# Re-adsorption time of an activated surface in vacuum

## Result

A surface with $N_s$ sites per area leaves the cleaning beam at $t=0$ with residual coverage $\theta_0$. It then faces a gas of molecular mass $m$, partial pressure $p$ and temperature $T$. Coverage $\theta$ is the number of adsorbed molecules per site. With constant sticking probability $s$,

$$
\theta(t)=\theta_0+rt,\qquad r=\frac{s\,p}{N_s\sqrt{2\pi m k T}},
$$

where $k$ is the Boltzmann constant. The longest delay between beam-off and contact for which this surface meets the condition $\theta\le\theta_c$ at contact is

$$
t_c=\frac{\theta_c-\theta_0}{r}=\frac{(\theta_c-\theta_0)\,N_s\sqrt{2\pi m k T}}{s\,p}.
$$

For $\theta_0=0$ this is the time in which a fully cleaned surface regains the coverage $\theta_c$.

**Premises.** The gas is ideal, in equilibrium and reaches the surface unobstructed; $p$ and $T$ are constant. Each arriving molecule sticks with the same probability $s$, whatever the coverage. Adsorbed molecules neither desorb nor leave the surface otherwise, and $0\le\theta_0<\theta_c\le1$.

**Inversion.** Let $n$ coverages $\theta_i$ be measured at exactly known times $t_i$, with independent errors of zero mean and equal standard deviation $\sigma$. Bars denote means over the data, and $S=\sum_i(t_i-\bar t)^2$. The least-squares estimates are

$$
r=\frac{1}{S}\sum_i(t_i-\bar t)(\theta_i-\bar\theta),\qquad
\theta_0=\bar\theta-r\bar t,\qquad
s=\frac{rN_s\sqrt{2\pi mkT}}{p}.
$$

Their standard errors $u$, to first order in the data errors for $s$ and $t_c$, are

$$
u_r=\frac{\sigma}{\sqrt S},\qquad
u_{\theta_0}=\sigma\sqrt{\frac1n+\frac{\bar t^{\,2}}{S}},\qquad
u_{t_c}=\frac{\sigma}{r}\sqrt{\frac1n+\frac{(t_c-\bar t)^2}{S}},
$$

$$
\left(\frac{u_s}{s}\right)^2=\left(\frac{u_r}{r}\right)^2+\left(\frac{u_p}{p}\right)^2+\left(\frac{u_T}{2T}\right)^2 .
$$

The last formula takes the errors of $r$, $p$ and $T$ as independent, and $N_s$ and $m$ as fixed.

## Problem

A model germanium surface has an assumed site density of 6 × 10¹⁴ cm⁻². It waits in an ultra-high vacuum bonder whose residual gas is water, with a molecular mass of 18.015 amu. The partial pressure is 10⁻⁸ Pa with a relative standard error of 10 %, and the temperature is 300 K with a standard error of 3 K.

The coverages below are made for this exercise and rounded as data are. Their standard error, rounding included, is 0.002.

| Time after beam-off (s) | Coverage |
|---:|---:|
| 600 | 0.035 |
| 1200 | 0.054 |
| 1800 | 0.075 |
| 2400 | 0.100 |
| 3000 | 0.119 |
| 3600 | 0.141 |

Find the sticking probability, the coverage left at beam-off, and the longest delay for a coverage limit of 0.1, each with its standard error.

## Solution

The data have mean time 2100 s and mean coverage 0.0873. The fitted slope is $r=$ 3.57 × 10⁻⁵ s⁻¹, with standard error 8.0 × 10⁻⁷ s⁻¹. The arrival rate of water is 3.58 × 10¹⁰ cm⁻² s⁻¹. Hence:

| Quantity | Estimate | Standard error |
|---|---:|---:|
| Sticking probability $s$ | 0.60 | 0.06 |
| Coverage at beam-off $\theta_0$ | 0.0123 | 0.0019 |
| Longest delay $t_c$ (s) | 2455 | 24 |

Every measured coverage lies within one standard error $\sigma$ of the fitted line.

**Effect of the residual coverage.** Setting $\theta_0=0$ while keeping the fitted $r$ would give a delay of 2800 s. This is too long by $\theta_0/r=$ 345 s, and the surface would then carry the coverage $\theta_c+\theta_0$.

The plot below shows the measured coverages with the fitted line, and a line of the same slope that starts from $\theta_0=0$, both for a water pressure of 10⁻⁸ Pa and a temperature of 300 K. The fitted line reaches the limit $\theta_c=$ 0.1 at $t_c$, while the line without residual coverage reaches it only at $\theta_c/r$.

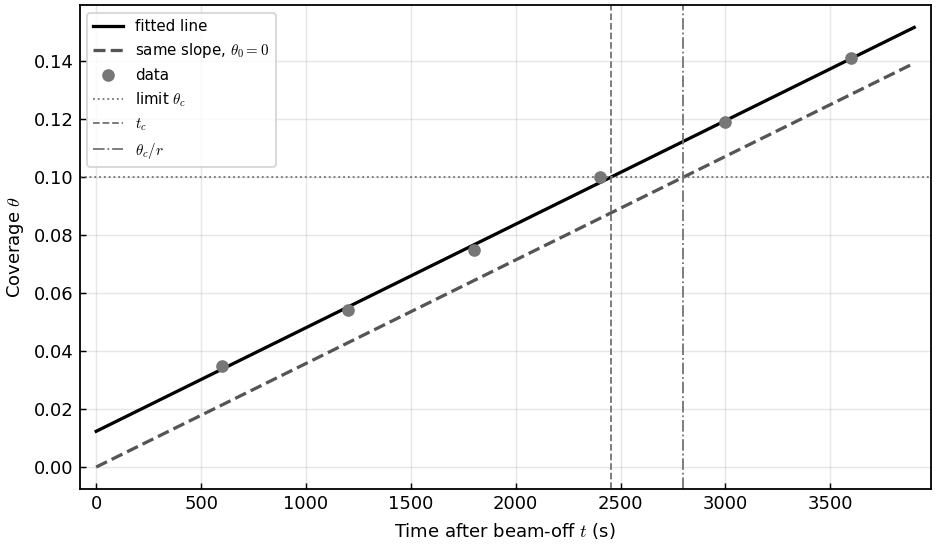

**Effect of the pressure error.** The pressure contributes more to $u_s$ than the slope does. It does not enter $u_{t_c}$, because $t_c$ follows from the measured line alone when the wait takes place at the same pressure and temperature. For the same reason the assumed $N_s$ changes $s$ in proportion and leaves $t_c$ unchanged.

**Transfer to another pressure.** With the same $s$, $\theta_0$ and $T$, the delay at pressure $p'$ is $t_c\,p/p'$. At 2.5 × 10⁻⁸ Pa it is 982 s. A common scale factor in both pressure readings cancels from this ratio.

## Proof

**Arrival rate.** Let $v$ be the velocity component towards the surface. In a gas of number density $p/(kT)$, the Maxwell distribution gives the number of arrivals per area and time:

$$
\Phi=\frac{p}{kT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv
=\frac{p}{kT}\sqrt{\frac{kT}{2\pi m}}
=\frac{p}{\sqrt{2\pi mkT}} .
$$

**Coverage.** The adsorbed number per area is $N_s\theta$, so $N_s\,d\theta/dt=s\Phi$. The right-hand side is constant. Integration from $\theta_0$ at $t=0$ gives the line $\theta_0+rt$ with $r=s\Phi/N_s$. Since $r>0$, the condition $\theta\le\theta_c$ holds up to $t_c=(\theta_c-\theta_0)/r$ and fails after it.

**Least squares.** The sum $\sum_i(\theta_i-\theta_0-rt_i)^2$ is minimised over $\theta_0$ and $r$. Its derivative with respect to $\theta_0$ vanishes when $\theta_0=\bar\theta-r\bar t$. With this inserted, the sum becomes

$$
\sum_i\left[(\theta_i-\bar\theta)-r(t_i-\bar t)\right]^2 ,
$$

a quadratic in $r$ with leading coefficient $S>0$. Its minimum is the stated slope.

**Errors of the line.** Because $\sum_i(t_i-\bar t)=0$, the slope can be written $r=\sum_iw_i\theta_i$ with $w_i=(t_i-\bar t)/S$. These weights obey $\sum_iw_i=0$ and $\sum_iw_i^2=1/S$. Therefore

$$
\operatorname{var}r=\frac{\sigma^2}{S},\qquad
\operatorname{var}\bar\theta=\frac{\sigma^2}{n},\qquad
\operatorname{cov}(\bar\theta,r)=\frac{\sigma^2}{n}\sum_iw_i=0 .
$$

From $\theta_0=\bar\theta-r\bar t$ follow $u_{\theta_0}^2=\sigma^2(1/n+\bar t^{\,2}/S)$ and $\operatorname{cov}(\theta_0,r)=-\sigma^2\bar t/S$.

**Error of the delay.** Inserting $\theta_0$ gives $t_c=\bar t+(\theta_c-\bar\theta)/r$. To first order,

$$
\delta t_c=-\frac{\delta\bar\theta}{r}-\frac{t_c-\bar t}{r}\,\delta r .
$$

The two errors on the right are uncorrelated, so their variances add and yield the stated $u_{t_c}$.

Treating $\theta_0$ and $r$ as uncorrelated would instead give $\sqrt{u_{\theta_0}^2+t_c^2u_r^2}\,/r=$ 76 s. Its square exceeds $u_{t_c}^2$ by $2t_c\bar t\sigma^2/(Sr^2)$, the omitted covariance term.

**Error of the sticking probability.** Since $s\propto r\,T^{1/2}p^{-1}$ at fixed $N_s$ and $m$,

$$
\frac{\delta s}{s}=\frac{\delta r}{r}+\frac{\delta T}{2T}-\frac{\delta p}{p}
$$

to first order. Independence of the three errors makes the squares add, which is the stated $u_s$.